## How much atomic fluorine gets through a centre-fed showerhead for 200 mm wafers?

**Question**

I feed argon carrying a little atomic fluorine into the centre of a flat, ceramic-coated showerhead plenum. The gas spreads outward between two parallel plates and leaves through holes in the lower plate. The holes are arranged so that the gas outflow per unit plate area is the same everywhere. Fluorine atoms are lost on the coating on their way outward, so I expect less fluorine above the wafer edge than above its centre.

These are the data of my model system:

| Quantity | Symbol | Value |
|---|---|---|
| Plenum radius | $R$ | 110 mm |
| Gap between the plates | $h$ | 10 mm |
| Wafer radius | $r_w$ | 100 mm |
| Total feed, standard cubic centimetres per minute | $Q_s$ | 2000 |
| Standard temperature for that feed | $T_s$ | 273.15 K |
| Standard pressure for that feed | $p_s$ | 101325 Pa |
| Plenum pressure | $p$ | 2 torr |
| Gas temperature in the plenum | $T$ | 450 K |
| Mole fraction of F at the inlet | $y_0$ | 0.02 |
| Mass of an F atom | $M$ | 18.998 amu |
| Loss probability per wall collision, assumed | $\gamma$ | 0.001 |

1. How does the F density depend on radius?
2. What fraction of the F atoms fed to the plenum leaves through the holes?
3. What are the numbers for my showerhead, including the density above the wafer edge and the number of atoms delivered per second?
4. At the same standard feed, which plenum pressure would raise the density above the wafer edge to 0.7 of the central value?

**Answer**

The density falls as a power of $1-r^2/R^2$, and the same exponent fixes the total delivery:

$$
\frac{n(r)}{n_0}=\left(1-\frac{r^2}{R^2}\right)^{m},\qquad f=\frac{1}{1+m},\qquad m=\frac{kV}{Q}.
$$

Here $n$ is the number of F atoms per volume, $n_0$ its value at the central inlet, $k$ the first-order loss rate, $V=\pi R^2h$ the plenum volume and $Q$ the total volume flow at plenum pressure and temperature. For your data $m$ = 0.645. The density above the wafer edge is 0.323 of the central value, and a fraction 0.608 of the atoms gets through.

### Premises

- The flow is steady and axisymmetric, and the inlet is small enough to be treated as a point at $r=0$.
- Pressure and temperature are uniform in the plenum.
- The F density is uniform across the gap. Radial diffusion is left out, so atoms move outward with the gas.
- Atoms are lost on the two plates with the same probability $\gamma$. The outer rim is inert, the area of the holes is not subtracted from the plate area, and there is no loss inside the holes.
- There is no loss in the gas phase. Two atoms lost on the wall return as one F₂ molecule.

The last premise changes the number of gas particles. A gas parcel whose atoms all recombine loses a share $y_0/2$ of its particles, which is 1 % here. The model sets this contraction to zero, so the volume of a parcel stays constant.

### Step 1: the gas flow

Use the area fraction $x=r^2/R^2$ as the coordinate. It runs from 0 at the centre to 1 at the rim. Since the outflow is uniform, the holes inside radius $r$ carry away the volume flow $Qx$. What still flows outward across the cylinder of radius $r$ is therefore

$$
Q_{\text{out}}(x)=Q(1-x).
$$

A ring between $x$ and $x+dx$ has the volume $V\,dx$, and its holes carry the volume flow $Q\,dx$.

### Step 2: the atom balance

Atoms that enter the ring from inside either continue outward, leave through its holes or are lost on its walls. In the steady state this gives

$$
-\frac{d}{dx}\bigl[Q(1-x)\,n\bigr]=Q\,n+kV\,n .
$$

Each term is a number of atoms per time, because $x$ has no unit. Division by $Q$ gives

$$
-\frac{d}{dx}\bigl[(1-x)\,n\bigr]=(1+m)\,n .
$$

Carry out the derivative on the left. It produces $n-(1-x)\,dn/dx$, and the single $n$ cancels against the outflow term on the right:

$$
(1-x)\frac{dn}{dx}=-m\,n .
$$

The cancellation means that outflow through the holes does not dilute the atoms that remain. It removes gas and atoms in the same proportion. Wall loss lowers the density, and the relative decrease per unit of $x$, $m/(1-x)$, grows towards the rim as the remaining flow $Q(1-x)$ shrinks.

Separation of variables gives $\ln(n/n_0)=m\ln(1-x)$, so

$$
n(r)=n_0\left(1-\frac{r^2}{R^2}\right)^m .
$$

This answers part 1.

### Step 3: the total delivery

The atoms delivered per second are the integral of $Q\,n\,dx$ over the plate. The atoms fed per second are $Qn_0$. The delivered fraction is therefore

$$
f=\int_0^1\frac{n}{n_0}\,dx .
$$

The balance of step 2 yields this integral without the profile. Integrate it from $x=0$ to $x=1$. At the centre $(1-x)n=n_0$. At the rim $(1-x)n=0$, because $n$ does not exceed $n_0$. Hence

$$
n_0=(1+m)\int_0^1 n\,dx\quad\Longrightarrow\quad f=\frac{1}{1+m}.
$$

Direct integration of $(1-x)^m$ gives the same value. The fraction lost on the walls is $1-f=m/(1+m)$, which answers part 2.

The part of the plate that faces the wafer ends at $x_w=r_w^2/R^2$. The fraction of the fed atoms that leaves there is

$$
f_w=\int_0^{x_w}(1-x)^m\,dx=\frac{1-(1-x_w)^{1+m}}{1+m}.
$$

### Step 4: the loss rate from the wall probability

For a Maxwellian gas, $n\bar v/4$ atoms strike a unit of wall area per second, with the mean speed

$$
\bar v=\sqrt{\frac{8k_BT}{\pi M}} .
$$

A fraction $\gamma$ of them is lost. The two plates have the area $2\pi R^2$, and the gas between them has the volume $\pi R^2h$. Thus

$$
k=\gamma\,\frac{\bar v}{4}\,\frac{2\pi R^2}{\pi R^2h}=\frac{\gamma\bar v}{2h}.
$$

Multiplying by $V/Q$ gives

$$
m=\frac{\pi R^2\,\gamma\bar v}{2Q}.
$$

The gap has dropped out. Doubling $h$ halves the loss rate $k$, but it also doubles the time $V/Q$ that the gas spends in the plenum. Under these premises a taller plenum delivers no more fluorine at the same $\gamma$, $R$, $T$ and $Q$.

### Step 5: your numbers

The values below are rounded for display, and the calculation carries them unrounded.

**Volume flow.** The standard feed has to be converted to plenum conditions with the ideal gas law:

$$
Q=Q_s\,\frac{p_s}{p}\,\frac{T}{T_s}.
$$

The feed is 33.33 cm³/s at standard conditions, and the plenum pressure is 266.6 Pa. So

$Q$ = (33.33 cm³/s) × (101325 Pa / 266.6 Pa) × (450 K / 273.15 K) = 0.02087 m³/s.

**Plenum volume and mean residence time.**

$V$ = π × (0.110 m)² × (0.0100 m) = 3.801 × 10⁻⁴ m³,

$V/Q$ = 18.2 ms.

**Loss rate.** The mean speed of the F atoms is $\bar v$ = 708.2 m/s, hence

$k$ = 0.001 × (708.2 m/s) / (2 × 0.0100 m) = 35.41 s⁻¹.

**Exponent.**

$m=kV/Q$ = (35.41 s⁻¹) × (3.801 × 10⁻⁴ m³) / (0.02087 m³/s) = 0.645.

The units cancel, as they must in an exponent.

**Radial profile.** The wafer edge lies at $x_w$ = (100 mm / 110 mm)² = 0.826. The profile is:

| $r$ in mm | $n/n_0$ |
|---|---|
| 0 | 1 |
| 25 | 0.966 |
| 50 | 0.861 |
| 75 | 0.668 |
| 100 (wafer edge) | 0.323 |
| 110 (rim) | 0 |

Since the gas outflow is uniform, the same column gives the F flux out of the plate relative to its central value.

**Delivery.** The total delivered fraction is

$f$ = 1 / (1 + 0.645) = 0.608.

The inlet density follows from the mole fraction:

$n_0=y_0\,p/(k_BT)$ = 8.58 × 10²⁰ m⁻³.

The feed is then $n_0Q$ = 1.79 × 10¹⁹ atoms per second. Of these, $f\,n_0Q$ = 1.09 × 10¹⁹ atoms per second leave through the holes, and 7.02 × 10¹⁸ atoms per second are lost on the coating.

The area facing the wafer receives the fraction $f_w$ = 0.574 of the feed, or 1.03 × 10¹⁹ atoms per second. The outer annulus delivers the remaining 0.0341 of the feed. This completes part 3.

### Step 6: a check by following the gas

The result can be checked without the atom balance. A gas parcel at radius $r$ moves outward with the speed $u=Q(1-x)/(2\pi rh)$. Its coordinate $x=r^2/R^2$ therefore changes as

$$
\frac{dx}{dt}=\frac{2r}{R^2}\,u=\frac{Q}{V}(1-x),
$$

and the parcel reaches $x$ after the time

$$
t(x)=-\frac{V}{Q}\ln(1-x).
$$

For the wafer edge this is 31.9 ms. The surviving fraction of its atoms is $e^{-kt}$, that is exp(−35.41 s⁻¹ × 0.03190 s) = 0.323, in agreement with the table.

The travel time also explains the simple form of $f$. The share of the gas that stays in the plenum longer than $t$ is the share that leaves beyond $x(t)$, which is $1-x=e^{-Qt/V}$. The residence times are thus exponentially distributed with mean $V/Q$, as in a perfectly stirred vessel. For first-order loss the delivered fraction depends on this distribution alone, so the plenum delivers the same $1/(1+m)$ as a stirred vessel of equal $k$, $V$ and $Q$. The radial profile differs, because a stirred vessel has one density throughout.

### Step 7: the pressure for a flatter profile

Let $\rho$ be the required ratio of the density above the wafer edge to the central density. From $\rho=(1-x_w)^{m'}$ the new exponent is

$$
m'=\frac{\ln\rho}{\ln(1-x_w)} .
$$

For $\rho$ = 0.7 this gives $m'$ = 0.204.

To find the pressure, insert the converted flow into $m$:

$$
m=\frac{\pi R^2\,\gamma\bar v}{2Q_s}\,\frac{p}{p_s}\,\frac{T_s}{T}.
$$

At fixed standard feed, temperature and $\gamma$, the exponent is proportional to the pressure. Hence

$p'=p\,m'/m$ = 2 torr × 0.204 / 0.645 = 0.632 torr.

Here the outflow is assumed to be uniform at the new pressure as well. The delivered fraction then rises from 0.608 to $1/(1+m')$ = 0.831.

At $p'$ = 0.632 torr the F density falls less between the centre and the wafer edge than at $p$ = 2 torr. The curves show $n/n_0$ above the wafer at these two pressures, with the standard feed, $T$ = 450 K and $\gamma$ = 0.001 held fixed. They end at the wafer edge, at 0.7 for the lowered pressure and 0.323 for the original one.

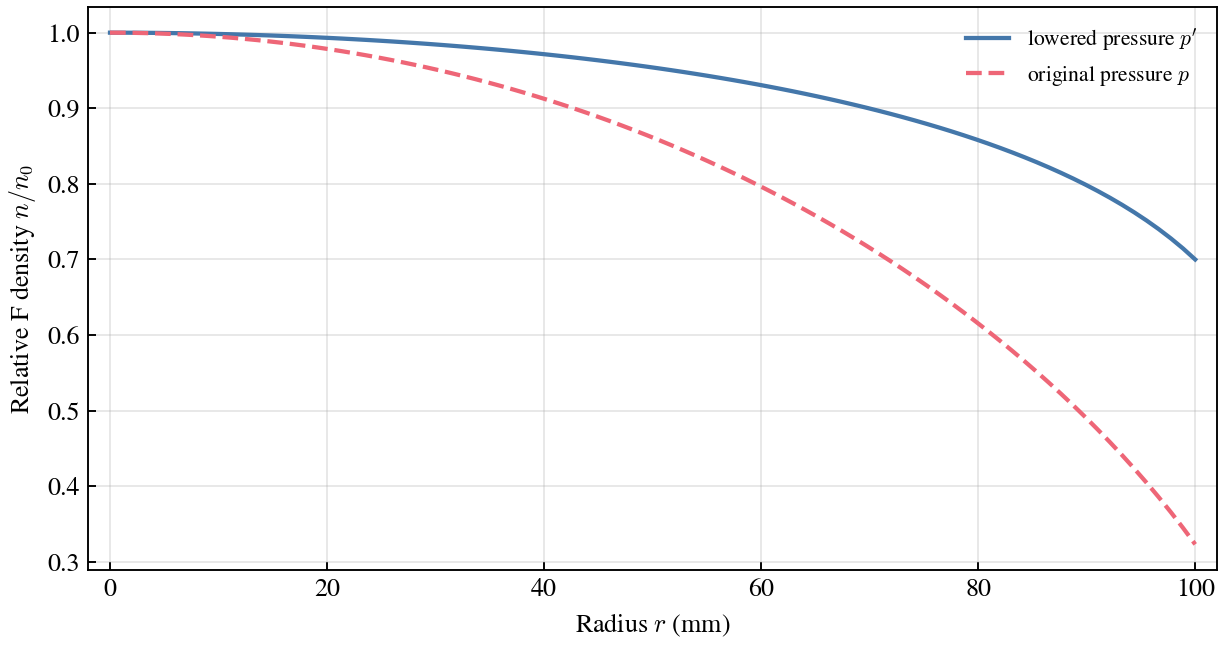

The number of atoms fed per second does not change with pressure, because

$$
n_0Q=\frac{y_0\,p_sQ_s}{k_BT_s}
$$

does not contain $p$. The F flux at the centre of the plate, $n_0Q/(\pi R^2)$, therefore stays the same, and the flux above the wafer edge grows by the factor 2.17. This answers part 4.

### How the result depends on the assumed loss probability

The exponent is proportional to $\gamma$. If $\gamma$ doubles, the edge-to-centre ratio is squared. If $\gamma$ is halved, the ratio becomes its square root. At the original pressure:

| $\gamma$ | $m$ | $n(r_w)/n_0$ | $f$ |
|---|---|---|---|
| 5.00 × 10⁻⁴ | 0.323 | 0.568 | 0.756 |
| 0.001 | 0.645 | 0.323 | 0.608 |
| 0.00200 | 1.29 | 0.104 | 0.437 |

In each row the density above the wafer edge suffers more than the total delivery. A measured edge-to-centre flux ratio $\rho$ would replace the assumption: within this model it gives $m=\ln\rho/\ln(1-x_w)$, and then

$$
\gamma=\frac{2Qm}{\pi R^2\bar v}.
$$